# Appendix: Sensitivity and posterior uncertainty of an invariant temperature

## 1. Statement and conventions

Three phases of a binary system coexist at fixed pressure at one temperature $T$. The phases are a solid solution $\alpha$, a second solid $\beta$ and a liquid L. Phase $i$ has the Gibbs energy $G_i(T,x,p)$ per mole of atoms, where $x$ is the mole fraction of the second component and $p=(p_1,\dots,p_n)$ collects the model parameters. Its entropy is $S_i=-\partial G_i/\partial T$ at fixed $x$ and $p$.

The invariant reaction is written as eutectic melting,

$$f_\alpha\,\alpha(x_\alpha)+f_\beta\,\beta(x_\beta)\rightarrow \mathrm{L}(x_L),\qquad f_\alpha=\frac{x_\beta-x_L}{x_\beta-x_\alpha},\qquad f_\beta=\frac{x_L-x_\alpha}{x_\beta-x_\alpha}.$$

It conserves both components at the equilibrium compositions. For any molar quantity $Y$,

$$\Delta_rY=Y_L-f_\alpha Y_\alpha-f_\beta Y_\beta ,$$

with each $Y_i$ taken at its own equilibrium composition. The first part of the result is

$$s_k\equiv\frac{\partial T}{\partial p_k}=\frac{\Delta_r(\partial G/\partial p_k)}{\Delta_rS}, \tag{1}$$

where $\partial G/\partial p_k$ is taken at fixed $T$, $x$ and other parameters. Reversing the reaction changes the sign of numerator and denominator together and leaves $s_k$ unchanged.

The second part concerns parameters that are known through a prior and through data. The prior is Gaussian with mean $p_0$ and covariance matrix $C_0$. The data vector is $d=h(p)+e$, where the noise $e$ is Gaussian, independent of $p$, with mean zero and covariance $W^{-1}$. With $\theta=p-p_0$, $r=d-h(p_0)$ and $J=\partial h/\partial p$ at $p_0$, the linearised data obey $r=J\theta+e$. The temperature is linearised as $T=T_0+s^\top\theta$, with $s$ evaluated at $p_0$. Then the posterior covariance of the parameters and the posterior variance of the temperature are

$$C=(J^\top WJ+C_0^{-1})^{-1},\qquad \operatorname{var}(T)=s^\top C\,s. \tag{2}$$

## 2. A model eutectic

The model has the components Al and Si, with $x$ the fraction of Si. The phase $\alpha$ is an fcc solution, and $\beta$ is pure diamond-structure Si with $x_\beta=1$. Energies are counted from pure fcc Al and pure diamond-structure Si at the same temperature, so $G_\beta=0$. The other two phases have

$$G_\alpha=xU+RT\,[x\ln x+(1-x)\ln(1-x)],$$

$$G_L=(1-x)H_{\rm Al}\Big(1-\frac{T}{T_{\rm Al}}\Big)+xH_{\rm Si}\Big(1-\frac{T}{T_{\rm Si}}\Big)+RT\,[x\ln x+(1-x)\ln(1-x)]+(a+bT)\,x(1-x).$$

The assumed melting parameters are $H_{\rm Al}=$ 11 kJ/mol, $T_{\rm Al}=$ 930 K, $H_{\rm Si}=$ 50 kJ/mol and $T_{\rm Si}=$ 1690 K. The assumed prior means of two further parameters are $U=$ 30 kJ/mol and $b=$ 2 J/(mol K). The prior mean of $a$ is fixed by placing the eutectic at $T_0=$ 850 K.

The tangent to a curve $G(x)$ has the intercepts $G-xG'$ at $x=0$ and $G+(1-x)G'$ at $x=1$, where the prime denotes $\partial/\partial x$. These are the chemical potentials of Al and Si. Equality for Si between $\alpha$ and $\beta$ gives $U+RT\ln x_\alpha=0$, hence

$$x_\alpha=e^{-U/RT}.$$

The liquid satisfies

$$H_{\rm Si}\Big(1-\frac{T}{T_{\rm Si}}\Big)+RT\ln x_L+(a+bT)(1-x_L)^2=0,$$

$$H_{\rm Al}\Big(1-\frac{T}{T_{\rm Al}}\Big)+RT\ln(1-x_L)+(a+bT)x_L^2=RT\ln(1-x_\alpha).$$

At $T_0$ the first of these two equations expresses $a$ through $x_L$, and the second then fixes $x_L$. The solution is $x_\alpha=$ 0.0143, $x_L=$ 0.117 and $a=$ −14.1 kJ/mol. At this solution $a+bT_0$ is negative, so

$$G_L''=\frac{RT}{x(1-x)}-2(a+bT)>0 .$$

Also $G_\alpha''=RT/[x(1-x)]>0$. Both curves therefore lie on or above their common tangent, and that line is the lower convex hull of the three phases between $x_\alpha$ and $x_\beta$.

## 3. First derivation: moving the common tangent and completing the square

### The sensitivity

Let the common tangent be $c_0+c_1x$. The equilibrium conditions are

$$G_i(T,x_i,p)=c_0+c_1x_i\quad(i=\alpha,\beta,L),\qquad G_i'(T,x_i,p)=c_1\quad(i=\alpha,L).$$

The phase $\beta$ has a fixed composition and needs no slope condition. There are five equations for the five unknowns $T$, $c_0$, $c_1$, $x_\alpha$ and $x_L$.

For a small change $dp$, the three height conditions give

$$-S_i\,dT+\sum_k\frac{\partial G_i}{\partial p_k}dp_k+G_i'\,dx_i=dc_0+x_i\,dc_1+c_1\,dx_i .$$

For $\alpha$ and L the terms with $dx_i$ cancel because $G_i'=c_1$. For $\beta$ they vanish because $dx_\beta=0$. What remains is

$$-S_i\,dT+\sum_k\frac{\partial G_i}{\partial p_k}dp_k=dc_0+x_i\,dc_1 . \tag{3}$$

Take equation (3) for L, subtract $f_\alpha$ times that for $\alpha$, and subtract $f_\beta$ times that for $\beta$. The right side becomes

$$(1-f_\alpha-f_\beta)\,dc_0+(x_L-f_\alpha x_\alpha-f_\beta x_\beta)\,dc_1=0,$$

since the reaction is balanced. Therefore

$$-\Delta_rS\,dT+\sum_k\Delta_r\!\left(\frac{\partial G}{\partial p_k}\right)dp_k=0,$$

which is equation (1) when $\Delta_rS\neq0$.

It remains to show that the five unknowns are differentiable functions of $p$. Once $dT$ is known, equation (3) for the two solids determines $dc_0$ and $dc_1$, because $x_\alpha\neq x_\beta$. The differentiated slope conditions then determine $dx_\alpha$ and $dx_L$, because $G_\alpha''$ and $G_L''$ are nonzero. The linear system thus has a unique solution for every $dp$. Its matrix is invertible, and the implicit function theorem supplies the differentiable solution. The compositions do shift, but their shifts make no first-order contribution to the balance that fixes $dT$.

### The posterior variance

By Bayes' theorem the posterior density is proportional to the product of prior and likelihood, $\exp(-Q/2)$, with

$$Q=\theta^\top C_0^{-1}\theta+(r-J\theta)^\top W(r-J\theta).$$

Expanding the second term gives

$$Q=\theta^\top(C_0^{-1}+J^\top WJ)\,\theta-2\,\theta^\top J^\top Wr+r^\top Wr .$$

Define $C$ by equation (2) and $m=CJ^\top Wr$. Since $C^{-1}m=J^\top Wr$,

$$Q=(\theta-m)^\top C^{-1}(\theta-m)+r^\top Wr-m^\top C^{-1}m .$$

The last two terms do not depend on $\theta$. The posterior is therefore Gaussian with mean $m$ and covariance $C$. The readings enter $m$, while $C$ depends on them neither through $r$ nor through $J$, which is evaluated at $p_0$.

The deviation of the linearised temperature from its posterior mean is $s^\top(\theta-m)$. Its mean square is

$$\operatorname{var}(T)=s^\top\big\langle(\theta-m)(\theta-m)^\top\big\rangle s=s^\top C\,s .$$

This completes the first derivation.

## 4. Second derivation: a saddle function and an uncorrelated remainder

### The sensitivity

This route replaces the five equations by the zero of one scalar function. Let $\beta$ have the fixed composition $x_\beta=1$. For trial compositions $y$ of $\alpha$ and $z$ of the liquid, define

$$\Phi(T,p;y,z)=G_L(z)-\frac{(1-z)\,G_\alpha(y)+(z-y)\,G_\beta}{1-y}.$$

This is the Gibbs energy of one mole of liquid less that of the two solids with the same overall composition. Its derivatives with respect to the trial compositions are

$$\Phi_z=G_L'(z)-\frac{G_\beta-G_\alpha(y)}{1-y},$$

$$\Phi_y=-\frac{1-z}{(1-y)^2}\,\big[(1-y)\,G_\alpha'(y)+G_\alpha(y)-G_\beta\big].$$

The condition $\Phi_y=0$ says that the tangent to $\alpha$ at $y$ passes through the point of $\beta$. The condition $\Phi_z=0$ says that the liquid curve is parallel to this line at $z$. If in addition $\Phi=0$, the liquid touches the line. The invariant equilibrium is thus a stationary point of $\Phi$ in $(y,z)$ at which $\Phi$ vanishes.

At a stationary point the second derivatives are

$$\Phi_{zz}=G_L'',\qquad \Phi_{yz}=0,\qquad \Phi_{yy}=-\frac{1-z}{1-y}\,G_\alpha'' .$$

The mixed derivative vanishes because differentiating $\Phi_y$ with respect to $z$ leaves the square bracket as a factor. For nonzero curvatures the matrix of second derivatives is invertible. After a small change $(dT,dp)$ there is then one nearby stationary point, and its displacement $(dy,dz)$ is of first order.

Let $D(T,p)$ be the value of $\Phi$ at that stationary point. A Taylor expansion about the original equilibrium contains the terms $\Phi_y\,dy+\Phi_z\,dz$, which are zero. All other terms that contain $dy$ or $dz$ are of second order. To first order,

$$dD=\frac{\partial\Phi}{\partial T}\,dT+\sum_k\frac{\partial\Phi}{\partial p_k}\,dp_k ,$$

with the compositions frozen. At the equilibrium compositions the weights in $\Phi$ are $f_\alpha=(1-x_L)/(1-x_\alpha)$ and $f_\beta=(x_L-x_\alpha)/(1-x_\alpha)$. Hence

$$\frac{\partial D}{\partial T}=-\Delta_rS,\qquad \frac{\partial D}{\partial p_k}=\Delta_r\!\left(\frac{\partial G}{\partial p_k}\right).$$

The invariant temperature follows the curve $D(T,p)=0$. The implicit function theorem gives $\partial T/\partial p_k=-(\partial D/\partial p_k)/(\partial D/\partial T)$, which is equation (1).

In the model both curvatures are positive, so the stationary point is a minimum in $z$ and a maximum in $y$. There $D$ is the least height of the liquid curve above the line through the solids, and it falls with temperature at the rate $\Delta_rS$.

### The posterior variance

This route works with the temperature and the data, without forming the posterior density of the parameters. Put $\tau=T-T_0=s^\top\theta$. Before the data are read, $\tau$ and $r=J\theta+e$ have zero means and the covariances

$$\langle\tau^2\rangle=s^\top C_0s,\qquad \langle r\,\tau\rangle=JC_0s,\qquad \langle r\,r^\top\rangle=K\equiv JC_0J^\top+W^{-1}.$$

Subtract from $\tau$ a linear function of the data, and call the remainder $q=\tau-k^\top r$. Its covariance with the data is $\langle r\,q\rangle=JC_0s-Kk$. The choice $k=K^{-1}JC_0s$ makes it zero.

The variables $q$ and $r$ are linear functions of the Gaussian variables $\theta$ and $e$, so they are jointly Gaussian. Being uncorrelated, they are independent. Once $r$ is known, $\tau=k^\top r+q$ is a known number plus a variable whose distribution the reading has not changed. The posterior variance of $T$ is therefore the variance of $q$,

$$\operatorname{var}(T)=\langle q\,\tau\rangle=s^\top C_0s-s^\top C_0J^\top K^{-1}JC_0s . \tag{4}$$

The first equality uses $\langle q\,r\rangle=0$. The subtracted term is not negative, so in the linearised problem data cannot raise the variance of $T$ above its prior value.

To compare with equation (2), let $M=C_0-C_0J^\top K^{-1}JC_0$, so that equation (4) reads $\operatorname{var}(T)=s^\top Ms$. Multiplication gives

$$M(C_0^{-1}+J^\top WJ)=I+C_0J^\top WJ-C_0J^\top K^{-1}\,(J+JC_0J^\top WJ).$$

The last bracket equals $(W^{-1}+JC_0J^\top)WJ=KWJ$. The second and third terms then cancel, and the product is the unit matrix $I$. Hence $M=C$, and equation (4) is the variance in equation (2).

## 5. Evaluation for the model

The entropies that follow from the model are

$$S_L=(1-x_L)\frac{H_{\rm Al}}{T_{\rm Al}}+x_L\frac{H_{\rm Si}}{T_{\rm Si}}-R\,[x_L\ln x_L+(1-x_L)\ln(1-x_L)]-b\,x_L(1-x_L),$$

$$S_\alpha=-R\,[x_\alpha\ln x_\alpha+(1-x_\alpha)\ln(1-x_\alpha)],\qquad S_\beta=0 .$$

With $f_\alpha=$ 0.896 they give $\Delta_rS=$ 16.1 J/(mol K). Equation (1) yields

$$\frac{\partial T}{\partial a}=\frac{x_L(1-x_L)}{\Delta_rS},\qquad \frac{\partial T}{\partial b}=\frac{T_0\,x_L(1-x_L)}{\Delta_rS},\qquad \frac{\partial T}{\partial U}=-\frac{f_\alpha x_\alpha}{\Delta_rS}.$$

The prior errors of $a$, $b$ and $U$ are taken as independent, with the assumed standard deviations $\sigma_a=$ 2 kJ/mol, $\sigma_b=$ 2 J/(mol K) and $\sigma_U=$ 1 kJ/mol. Three independent readings are assumed:

1. The enthalpy of mixing of the liquid at $x_1=$ 0.3, with standard deviation 200 J/mol. The model value is $a\,x_1(1-x_1)$.
2. The excess Gibbs energy of the liquid at the same composition and $T_2=$ 1200 K, with standard deviation 150 J/mol. The model value is $(a+bT_2)\,x_1(1-x_1)$.
3. The Si fraction of $\alpha$ in equilibrium with $\beta$ at $T_3=$ 800 K, with standard deviation 0.001. The model value is $x_3=e^{-U/RT_3}$, with the derivative $-x_3/(RT_3)$ with respect to $U$.

Measure each parameter in units of its $\sigma_k$ and each reading in units of its standard deviation $\epsilon_i$. Then $C_0$ and $W$ become unit matrices, $J_{ik}$ becomes $J_{ik}\sigma_k/\epsilon_i$, and $s_k$ becomes $s_k\sigma_k$. The value of $s^\top Cs$ is unchanged. In the order $a,b,U$ the nonzero scaled elements of $J$ are 2.10 (row 1, column 1), 2.80 (row 2, column 1), 3.36 (row 2, column 2) and −1.65 (row 3, column 3).

| Parameter | Prior mean | Assumed prior $\sigma_k$ | $s_k\sigma_k$ in K | Posterior standard deviation |
|---|---|---|---|---|
| $a$ in kJ/mol | −14.1 | 2 | 12.8 | 0.813 |
| $b$ in J/(mol K) | 2 | 2 | 10.9 | 0.844 |
| $U$ in kJ/mol | 30 | 1 | −0.796 | 0.518 |

The standard deviation of the eutectic temperature is 16.8 K under the prior and 3.62 K under the posterior. The second reading constrains the sum $a+bT_2$, and the posterior correlation coefficient of $a$ and $b$ is −0.737. Since $s_a$ and $s_b$ are both positive, this negative correlation lowers the variance of $T$. Dropping the off-diagonal elements of $C$ would give 6.95 K.

The linearisation of $T$ can be compared with a full solution of the tangent conditions. Raising $a$ by $\sigma_a$ moves the eutectic by 12.4 K, and lowering it by $\sigma_a$ moves it by −13.2 K. The linear values are plus and minus 12.8 K.

$a$ is varied in the figure, with $b=$ 2 J/(mol K), $U=$ 30 kJ/mol and the melting parameters held fixed, and the eutectic temperature from the full tangent conditions is plotted together with its linearisation. The full curve touches the straight line at the prior mean and bends below it on both sides. The gap is small within one $\sigma_a$ of the prior mean and widens further out.

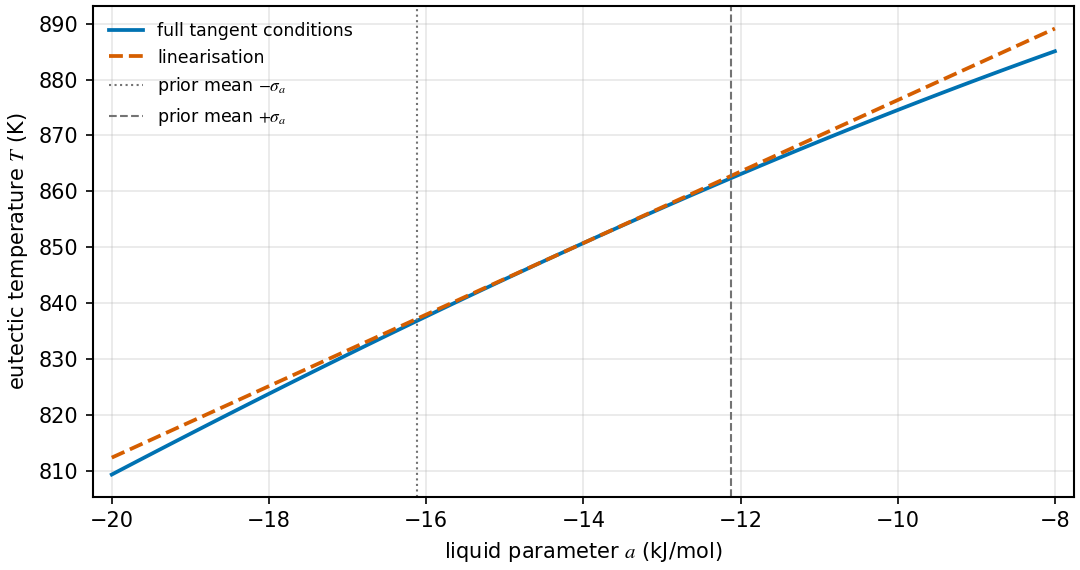

A further independent reading of the eutectic temperature itself has the row $J=s^\top$. Let its noise variance be $v$, and let $V$ be the variance already reached. Equation (4), with $C$ in place of $C_0$, gives

$$V_{\rm new}=V-\frac{V^2}{V+v}=\frac{Vv}{V+v}.$$

For an assumed standard deviation of 2 K for this reading, the posterior standard deviation of the temperature becomes 1.75 K.

## 6. What each route assumes

**Both routes.** The pressure is fixed, and the Gibbs energies are twice continuously differentiable near the equilibrium. The three compositions are distinct, the solution phases have nonzero curvature $G''$, and $\Delta_rS\neq0$. The data model and the temperature are replaced by their linear parts at $p_0$. The noise is independent of the parameters.

**First route.** The sensitivity rests on the common-tangent conditions. As written, $\beta$ has a fixed composition. If $\beta$ is a solution phase with nonzero curvature, the added condition $G_\beta'=c_1$ cancels its composition shift in the same way. The posterior density requires a Gaussian prior and Gaussian noise, both with invertible covariance matrices.

**Second route.** The sensitivity rests on a stationary point of $\Phi$, written here for $\beta$ at $x_\beta=1$. The reading of $D$ as a least height uses $G_L''>0$, while the derivation of equation (1) uses the sign of neither curvature. The variance formula (4) requires that $K$, the sum of $JC_0J^\top$ and the noise covariance, be invertible. The conversion of equation (4) into equation (2) uses the inverses of $C_0$ and of the noise covariance, so there each of these two matrices must be invertible.

The Gaussian assumption enters the second route at one step, where zero correlation is taken to imply independence. Without it, equation (4) still gives the mean square error of the linear predictor $k^\top r$. For any other coefficients $l$, the vanishing correlation of $q$ and $r$ gives

$$\big\langle(\tau-l^\top r)^2\big\rangle=\langle q^2\rangle+(k-l)^\top K(k-l),$$

so no linear predictor of this form has a smaller mean square error.